# Dropping the strong-collision assumption from the Hinshelwood low-pressure rate

## 1. Premises and conventions

- The reactant is dilute in a bath gas M of number density $[\mathrm M]$ and temperature $T$. Products do not recombine.
- The molecule is a set of $s$ classical harmonic oscillators. Its state is specified by the total vibrational energy $E\ge 0$, and its density of states is proportional to $E^{s-1}$.
- The microscopic rate constant $k(E)$ is zero below a threshold $E_0$ and positive above it.
- Collisions occur with frequency $\omega=Z[\mathrm M]$, independent of $E$. For hard spheres of collision diameter $d$ and reduced mass $m_r$, $Z=\pi d^2\sqrt{8k_BT/(\pi m_r)}$.
- A collision takes $E$ to $E'$ with probability density $P(E'|E)$, normalised to 1 in $E'$.

The equilibrium distribution is

$$f(E)=\frac{E^{s-1}e^{-E/k_BT}}{\Gamma(s)\,(k_BT)^s},\tag{1}$$

with $f=0$ for $E<0$. The kernel obeys detailed balance, $P(E'|E)f(E)=P(E|E')f(E')$.

The equilibrium fractions above and below an energy $E$ are

$$W(E)=\int_E^\infty f\,dE'=\frac{\Gamma(s,E/k_BT)}{\Gamma(s)},\qquad \Phi(E)=1-W(E),$$

where $\Gamma(s,\cdot)$ is the upper incomplete gamma function. A subscript 0 on a function of energy denotes its value at $E_0$, as in $f_0$, $W_0$, $\Phi_0$. The reduced threshold is $x=E_0/k_BT$. A prime on a function denotes its derivative.

## 2. The low-pressure problem for any kernel

The population $n(E,t)$ obeys the master equation

$$\frac{\partial n(E)}{\partial t}=\omega\int_0^\infty P(E|E')\,n(E')\,dE'-\omega\,n(E)-k(E)\,n(E).$$

Let $\omega\to0$. A molecule lifted to any $E>E_0$ then reacts before its next collision, so $n=0$ above threshold. The threshold is an absorbing boundary, and the form of $k(E)$ drops out.

Below threshold write the slowest decaying solution as $n=f(E)\,h(E)\,e^{-k_0t}$. Here $k_0$ is the first-order rate constant in the low-pressure limit, and $h$ is the population relative to equilibrium. Define the reaction probability per collision, $\lambda=k_0/\omega$. Detailed balance removes $f$ from the equation:

$$(1-\lambda)\,h(E)=\int_0^{E_0}P(E'|E)\,h(E')\,dE'.\tag{2}$$

Multiply by $f(E)$, integrate from 0 to $E_0$, and use detailed balance and normalisation:

$$\lambda=\frac{\int_0^{E_0}f\,h\,p\,dE}{\int_0^{E_0}f\,h\,dE},\qquad p(E)=\int_{E_0}^\infty P(E'|E)\,dE'.\tag{3}$$

The rate is the escape probability per collision, $p(E)$, averaged over the surviving population $fh$.

## 3. Where the assumption enters

**Strong collisions:** the energy after a collision is drawn from the equilibrium distribution, whatever the energy before it,

$$P(E'|E)=f(E').$$

This fixes both ingredients of (3).

1. The escape probability is $p=W_0$ for every $E$. A molecule at the bottom of the well escapes as readily as one just below threshold.
2. The right side of (2) does not depend on $E$, so $h$ is constant. The population keeps its equilibrium shape up to $E_0$.

Hence $\lambda=W_0$, which is the Hinshelwood result:

$$\frac{k_0^{\rm sc}}{[\mathrm M]}=Z\,\frac{\Gamma(s,x)}{\Gamma(s)}.\tag{4}$$

Define the width of the equilibrium tail by $\theta=W_0/f_0$. Repeated integration by parts gives, for integer $s$,

$$\frac{\theta}{k_BT}=\frac{e^x\,\Gamma(s,x)}{x^{s-1}}=\sum_{j=0}^{s-1}\frac{(s-1)!}{(s-1-j)!}\,x^{-j}=1+\frac{s-1}{x}+\frac{(s-1)(s-2)}{x^2}+\dots\tag{5}$$

For $x\gg s$ the first term dominates. Then $\theta\to k_BT$ and

$$\frac{k_0^{\rm sc}}{[\mathrm M]}\simeq Z\,\frac{x^{s-1}e^{-x}}{(s-1)!}.$$

Define the activation energy as $E_a=k_BT^2\,d\ln(k_0/[\mathrm M])/dT$. The factor $Z\propto T^{1/2}$ contributes $k_BT/2$, and $k_BT^2\,d\ln W_0/dT=E_0k_BT/\theta$. Inverting (5) gives $k_BT/\theta=1-(s-1)/x+(s-1)/x^2+\dots$, so

$$E_a^{\rm sc}=\frac{k_BT}{2}+\frac{E_0\,k_BT}{\theta}\simeq E_0-\left(s-\tfrac32\right)k_BT,\tag{6}$$

the last form for $x\gg s$.

From here on the strong-collision assumption is dropped and all premises of Section 1 are kept. The effect is measured by the **collision efficiency**

$$\beta=\frac{k_0}{k_0^{\rm sc}}=\frac{\lambda}{W_0}.$$

## 4. A kernel with a finite step size

The replacement must be normalised, obey detailed balance, and contain the strong collision as a limit. Take as a model a kernel with one energy parameter $\alpha$, built from two steps through an auxiliary variable $y$.

**Step down**, from $E$ to $y<E$, with density

$$D(y|E)=\frac1\alpha\,e^{-(E-y)/\alpha}.$$

**Step up**, from $y$ to $E'>y$, with density

$$U(E'|y)=\frac{f(E')\,e^{-(E'-y)/\alpha}}{G(y)},\qquad G(y)=\int_y^\infty f(E)\,e^{-(E-y)/\alpha}\,dE.$$

The variable $y$ is a device for building the kernel and may be negative. The final energy $E'$ is non-negative because $f$ vanishes below zero. The kernel is

$$P(E'|E)=\int_{-\infty}^{\min(E,E')}U(E'|y)\,D(y|E)\,dy=f(E')\int_{-\infty}^{\min(E,E')}\frac{e^{-(E+E'-2y)/\alpha}}{\alpha\,G(y)}\,dy.\tag{7}$$

It meets the three requirements.

- *Normalisation.* Each step is normalised, so their succession is.
- *Detailed balance.* The last integral in (7) is symmetric in $E$ and $E'$, so $f(E)P(E'|E)$ is symmetric.
- *Strong-collision limit.* The first step ends at $y<0$ with probability $e^{-E/\alpha}$, which tends to 1 as $\alpha\to\infty$. For $y<0$ the second step has a density proportional to $f(E')e^{-E'/\alpha}$, which tends to $f(E')$.

With (1), for $E\ge0$,

$$G(E)=e^{E/\alpha}\left(1+\frac{k_BT}{\alpha}\right)^{-s}\frac{\Gamma\!\left(s,\;E/k_BT+E/\alpha\right)}{\Gamma(s)}.$$

Three properties follow from the defining integral:

$$G'=\frac{G}{\alpha}-f,\qquad G<W,\qquad G\to W\ \text{ as }\ \alpha\to\infty.$$

## 5. Solving the master equation

### Reduction to a differential equation

Insert (7) in (2) and split the double integral into its two steps:

$$q(y)=\int_y^{E_0}U(E'|y)\,h(E')\,dE',\qquad (1-\lambda)\,h(E)=\int_{-\infty}^{E}D(y|E)\,q(y)\,dy.$$

Differentiating the second relation gives

$$(1-\lambda)(h+\alpha h')=q.$$

Multiply the first relation by $G$ and differentiate: $(Gq)'=Gq/\alpha-fh$. With the expression for $G'$ this becomes

$$Gq'=f\,(q-h).$$

Eliminate $q$:

$$(1-\lambda)\left[\alpha Gh''+(G-\alpha f)\,h'\right]=-\lambda fh.$$

Since $G-\alpha f=\alpha G'$, the bracket is a total derivative:

$$(\alpha Gh')'=-\mu fh,\qquad \mu=\frac{\lambda}{1-\lambda}.\tag{8}$$

The boundary conditions come from $q$.

- For $y<0$, $U$ does not depend on $y$, so $q$ is constant there. Then $(1-\lambda)h(0)=q(0)$, which means $h'(0)=0$.
- At threshold $q(E_0)=0$, which means $h(E_0)+\alpha h'(E_0)=0$.

Equation (8) is a diffusion equation in energy with a partly absorbing boundary. It holds for every $\alpha$; no expansion in the step size was made.

### Two bounds on the rate

Integrate (8) once from 0:

$$\alpha G(E)\,h'(E)=-\mu\int_0^E fh\,dE'.$$

The threshold condition then gives $h(E_0)=(\mu/G_0)\int_0^{E_0}fh\,dE$. Integrate a second time, downward from $E_0$, and exchange the order of integration:

$$\frac{h(E)}{\mu}=\int_0^{E_0}R\big(\max(E,E')\big)\,f(E')\,h(E')\,dE',\qquad R(E)=\frac1{G_0}+\int_E^{E_0}\frac{dy}{\alpha G(y)}.\tag{9}$$

The operator on the right is symmetric in the scalar product with weight $f$. Its quadratic form is

$$\frac1{G_0}\left(\int_0^{E_0}fh\,dE\right)^2+\int_0^{E_0}\left(\int_0^y fh\,dE\right)^2\frac{dy}{\alpha G(y)},$$

so it has no negative eigenvalue. The slowest decay corresponds to its largest eigenvalue, $1/\mu$.

That eigenvalue is at least the Rayleigh quotient of the trial function $h=1$. It is at most the sum of all eigenvalues, which is the trace $\int_0^{E_0}fR\,dE$. Therefore

$$\frac{\Phi_0}{G_0}+\frac1{\alpha\Phi_0}\int_0^{E_0}\frac{\Phi^2}{G}\,dE\;\le\;\frac1\mu\;\le\;\frac{\Phi_0}{G_0}+\frac1\alpha\int_0^{E_0}\frac{\Phi}{G}\,dE.$$

With $1/\lambda=1+1/\mu$ and $1/\beta=W_0/\lambda$, the lower bound reads

$$\frac1\beta\;\ge\;W_0+\Phi_0\,\frac{W_0}{G_0}+\frac{W_0}{\alpha\Phi_0}\int_0^{E_0}\frac{\Phi^2}{G}\,dE.\tag{10}$$

The upper bound is the same expression with $\Phi^2/\Phi_0$ replaced by $\Phi$.

Because $G_0<W_0$, the first two terms of (10) already exceed $W_0+\Phi_0=1$. Thus $\beta<1$ at every finite $\alpha$: for this family of kernels the Hinshelwood rate is an upper limit.

## 6. The first correction

Expand in $1/\alpha$. At $\alpha=\infty$ the function $R$ is the constant $1/W_0$. The operator in (9) then has a single non-zero eigenvalue, $\Phi_0/W_0$, with eigenfunction $h=1$, and (4) is recovered.

By first-order perturbation theory, the Rayleigh quotient of the unperturbed eigenfunction gives the eigenvalue through first order. So (10) holds as an equality through order $1/\alpha$.

In the second term of (10), expand the exponential in the definition of $G$:

$$G_0=W_0\left(1-\frac{\varepsilon}{\alpha}+\dots\right),\qquad \varepsilon=\frac1{W_0}\int_{E_0}^\infty(E-E_0)\,f\,dE.$$

Here $\varepsilon$ is the mean excess energy of the equilibrium tail. The recurrence $\Gamma(s+1,x)=s\,\Gamma(s,x)+x^se^{-x}$ gives

$$\varepsilon=s\,k_BT-E_0+\frac{E_0\,k_BT}{\theta}=k_BT\left(1+\frac{s-1}{x}+\dots\right).\tag{11}$$

The third term of (10) already carries a factor $1/\alpha$, so $G$ may be replaced by $W$ in it. The result is

$$\boxed{\;\frac1\beta=1+\frac{E^*}{\alpha}+O(\alpha^{-2}),\qquad E^*=\Phi_0\,\varepsilon+\ell,\qquad \ell=\frac{W_0}{\Phi_0}\int_0^{E_0}\frac{\Phi^2}{W}\,dE\;}\tag{12}$$

Equivalently, $k_0=k_0^{\rm sc}\,(1-E^*/\alpha+\dots)$.

Both parts of $E^*$ are positive, so the correction lowers the rate. The part $\varepsilon$ is an integral over the energies above threshold, and $\ell$ is an integral over those below. Both are fixed by the equilibrium distribution. The first-order term is small when $\alpha\gg E^*$.

## 7. Closed form for an exponential tail

To see the higher orders in closed form, make the following simplification for $W_0\ll1$. Replace $f$ by the exponential with the same $f_0$ and the same $W_0$,

$$f(E)\to f_0\,e^{-(E-E_0)/\theta}.$$

Place the bulk of the population far below threshold: set $\Phi=1$, extend the integrals downward to $-\infty$, and put $\mu=\lambda$. Section 8 compares the outcome with (10).

### Meaning of the step size

The upward step is now exponential, with mean

$$\gamma=\frac{\alpha\theta}{\alpha+\theta},$$

and $G=\gamma f$. The kernel (7) becomes the convolution of two exponentials:

$$P(E'|E)=\frac1{\alpha+\gamma}\times\begin{cases}e^{-(E-E')/\alpha},&E'<E,\\ e^{-(E'-E)/\gamma},&E'>E.\end{cases}$$

So $\alpha$ is the mean energy lost in those collisions that lose energy. The mean change over all collisions is

$$\langle\Delta E\rangle=\gamma-\alpha=-\frac{\alpha^2}{\alpha+\theta}.$$

### Efficiency

The two bounds of Section 5 coincide when $\Phi=1$:

$$\frac1\lambda=\frac1{G_0}+\int_{-\infty}^{E_0}\frac{dE}{\alpha G}=\frac1{\gamma f_0}\left(1+\frac\theta\alpha\right).$$

With $W_0=\theta f_0$ and $\theta/\gamma=1+\theta/\alpha$,

$$\beta=\left(\frac{\alpha}{\alpha+\theta}\right)^2,\qquad \frac1\beta=1+\frac{2\theta}{\alpha}+\frac{\theta^2}{\alpha^2}.\tag{13}$$

In this form $E^*=2\theta$, which tends to $2k_BT$ for $x\gg s$. The step size therefore has to be compared with the width of the thermal tail, and the threshold energy enters through that width. For $\alpha\ll\theta$ the efficiency falls as $(\alpha/\theta)^2$.

### Separating the two effects

Section 3 listed two consequences of strong collisions. Both are now lost.

First, the escape probability decays with the distance below threshold:

$$p(E)=\frac{\gamma}{\alpha+\gamma}\,e^{-(E_0-E)/\gamma}.$$

Second, the population is depleted. With the bulk far below $E$, equation (9) gives $h\propto R(E)$. Normalised to 1 at low energy,

$$h(E)=1-\frac{\theta}{\alpha+\theta}\,e^{-(E_0-E)/\theta},\qquad h(E_0)=\frac{\alpha}{\alpha+\theta}.$$

To isolate the first effect, evaluate (3) with the new $p$ but with $h=1$, the denominator being 1. This gives $\lambda_{\rm eq}=f_0\,\alpha\gamma/(\alpha+\gamma)$, and for $\beta_{\rm eq}=\lambda_{\rm eq}/W_0$,

$$\frac1{\beta_{\rm eq}}=1+\frac{2\theta}{\alpha},\qquad \frac{\beta}{\beta_{\rm eq}}=1-\left(\frac{\theta}{\alpha+\theta}\right)^2.\tag{14}$$

Compare with (13). The first-order term is the reduced escape flux out of an undepleted population. Depletion supplies the term $\theta^2/\alpha^2$, so it first affects the rate at second order.

### Activation energy

Take $\alpha$ independent of $T$. The shift of the activation energy is $\Delta E_a=k_BT^2\,d\ln\beta/dT$.

From (1), $k_BT^2\,d\ln f_0/dT=E_0-s\,k_BT$. Subtract this from the derivative of $\ln W_0$ in Section 3 and compare with (11):

$$k_BT^2\,\frac{d\ln\theta}{dT}=\varepsilon.$$

Differentiating (13) then gives

$$\Delta E_a=-\frac{2\theta\,\varepsilon}{\alpha+\theta}.\tag{15}$$

For $x\gg s$ both $\theta$ and $\varepsilon$ tend to $k_BT$, and (6) becomes

$$E_a\simeq E_0-\left(s-\tfrac32\right)k_BT-\frac{2(k_BT)^2}{\alpha+k_BT}.$$

This runs from $E_0-(s-\tfrac32)k_BT$ for large steps to $E_0-(s+\tfrac12)k_BT$ for small ones.

## 8. Size of the correction: a model of CH₄ → CH₃ + H

The temperature is 1800 K and the bath gas is argon. The masses are given as 16 amu for CH₄ and 40 amu for Ar. The remaining parameters are assumed, so the results are those of the model:

- $s$ = 9 classical oscillators, the count $3N-6$ for a nonlinear molecule of $N=5$ atoms;
- threshold $E_0$ = 4.5 eV;
- collision diameter $d$ = 0.35 nm;
- step size $\alpha$ = 0.1 eV, independent of temperature.

### Strong collisions

| Quantity | Value |
|---|---|
| $k_BT$ | 0.155 eV |
| $x$ | 29.0 |
| $W_0$ | 4.25 × 10⁻⁶ |
| $\theta$ | 0.211 eV |
| $Z$ | 7.03 × 10⁻¹⁰ cm³/s |
| $k_0^{\rm sc}/[\mathrm M]$ from (4) | 2.99 × 10⁻¹⁵ cm³/s |
| $k_0^{\rm sc}/[\mathrm M]$, form for $x\gg s$ | 2.20 × 10⁻¹⁵ cm³/s |
| $E_a^{\rm sc}$ from (6) | 3.39 eV |
| $E_0-(s-\tfrac32)k_BT$ | 3.34 eV |

The two rate coefficients differ by the factor $\theta/k_BT$ = 1.36. The efficiencies below refer to (4).

### First correction

Equation (11) gives $\varepsilon$ = 0.208 eV, and quadrature gives $\ell$ = 0.215 eV. Hence $E^*$ = 0.422 eV, or 2.72 times $k_BT$. The exponential tail gives $2\theta$ = 0.422 eV.

At the assumed step size $E^*/\alpha$ = 4.22. This exceeds 1, so the condition $\alpha\gg E^*$ is not met and the rate has to be taken from the bounds.

### All orders

The lower bound (10) gives $1/\beta$ = 9.83. The upper bound is higher by a relative amount of 5.1 × 10⁻⁵, so the two fix the efficiency at $\beta$ = 0.102.

The table repeats the calculation for further assumed step sizes. Each entry is a value of $1/\beta$, the factor by which (4) exceeds the rate.

| $\alpha$ (eV) | First order, (12) | Bound (10) | Exponential tail, (13) |
|---|---|---|---|
| 10 | 1.04 | 1.04 | 1.04 |
| 2 | 1.21 | 1.22 | 1.22 |
| 0.5 | 1.84 | 2.03 | 2.02 |
| 0.1 | 5.22 | 9.83 | 9.66 |
| 0.05 | 9.45 | 27.9 | 27.2 |
| 0.02 | 22.1 | 137 | 133 |

At $\alpha$ = 2 eV the first-order term supplies 95 % of $1/\beta-1$. At $\alpha$ = 0.1 eV it supplies 48 %. At the latter step size the closed form (13) lies 1.8 % below (10).

The step size $\alpha$ runs from 0.02 to 10 eV in the plot of the three forms of $1/\beta$, at fixed $T$ = 1800 K, $s$ = 9 and $E_0$ = 4.5 eV. For $\alpha\gg E^*$ all three approach the strong-collision value 1. Below $\alpha\approx E^*$ the first-order form falls increasingly short, while the closed form (13) stays close to the bound (10) as both steepen towards a growth as $\alpha^{-2}$.

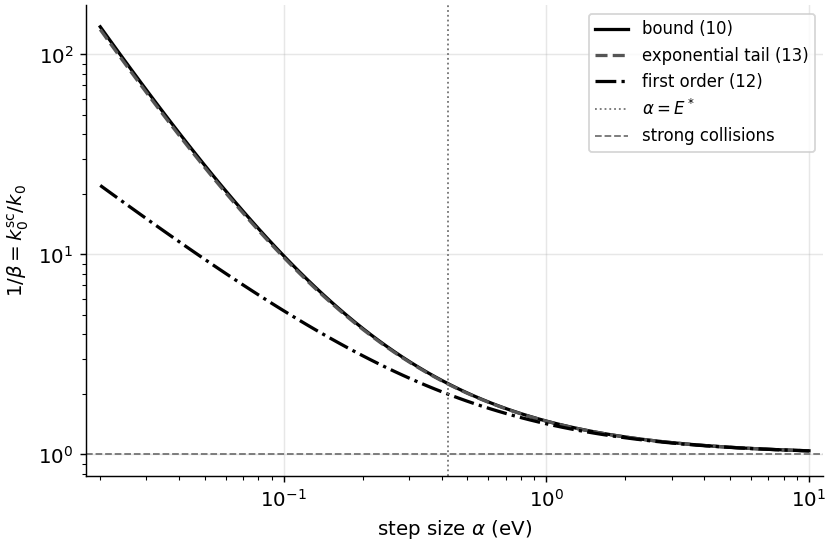

In the exponential-tail form, at $\alpha$ = 0.1 eV, the mean energy change per collision is $\langle\Delta E\rangle$ = −0.0322 eV and the population at threshold is 0.322 of its equilibrium value. By (14), the reduced escape probability multiplies the rate by 0.192, and depletion multiplies it by a further 0.540.

Equation (15) gives an activation-energy shift of −0.282 eV. Numerical differentiation of (10) with respect to temperature, by a central difference with relative step 0.005, gives −0.292 eV.

### Result

Under the premises of Section 1, in the limit $\omega\to0$, with the kernel (7) and the assumed parameters, the rate coefficient at 1800 K is

$k_0/[\mathrm M]$ = 3.04 × 10⁻¹⁶ cm³/s,

against 2.99 × 10⁻¹⁵ cm³/s for strong collisions. Dropping the assumption lowers the rate by a factor of 9.83, and it lowers the activation energy from 3.39 eV to 3.10 eV.